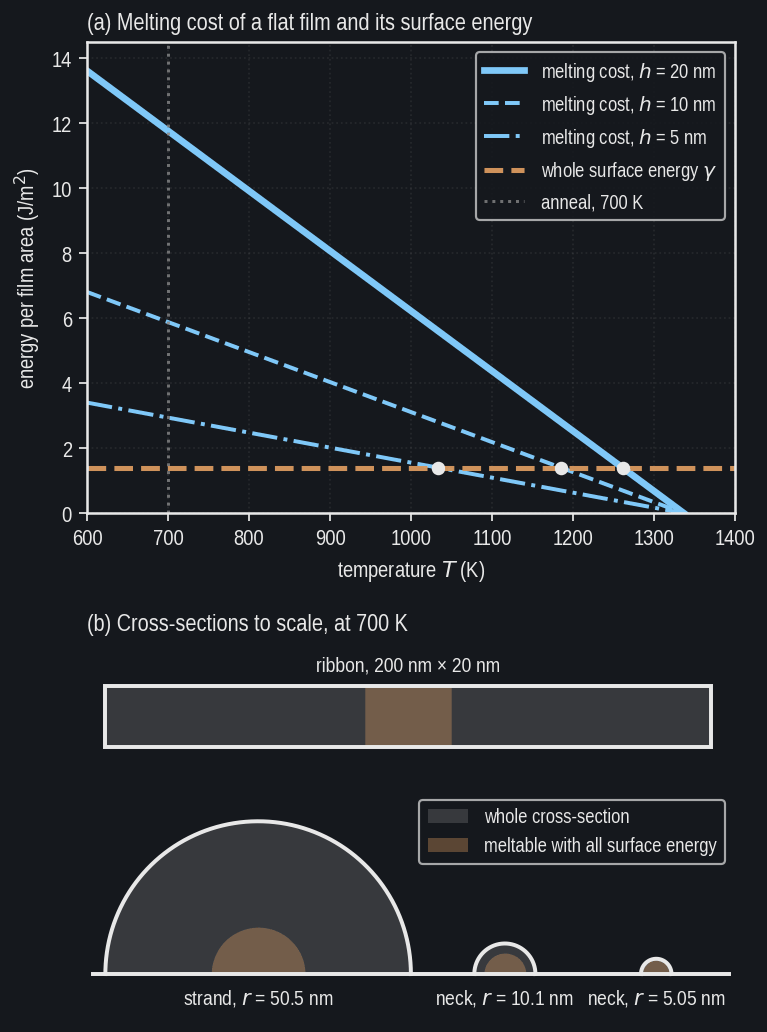

These are estimates for gold on an oxide, with a 90° contact angle and constant latent heat. They generously let the liquid surface cost nothing.

**1. At 700 K, could its surface energy melt the 20 nm film?**

No. Follow the dotted line up to the solid blue one and divide by the orange level: melting costs about eight times the whole surface energy.

**2. How thin must a flat film be before it could?**

Melting cost is proportional to thickness. At 700 K the 5 nm line lies at about twice the orange level, so the limit is roughly 2.4 nm.

**3. The ribbon and the large strand have equal cross-sectional areas. Which has the larger meltable share?**

Compare the orange parts. In the ribbon, orange takes about 1/7 of the width. In the strand it takes about 0.3 of the radius, hence only 0.3² ≈ 0.09 of the area. Rounding has already removed surface, and surface is what pays for melting.

**4. At what neck radius $r$ could surface energy pay for everything?**

A flat film of thickness $h$ has surface per volume $1/h$; a half-cylinder has $2/r$. Equal shares need $r = 2h$, so question 2 gives about 4.8 nm. The smallest neck looks all orange but, at 5.05 nm, just misses. A real liquid surface costs energy too, lowering the limit.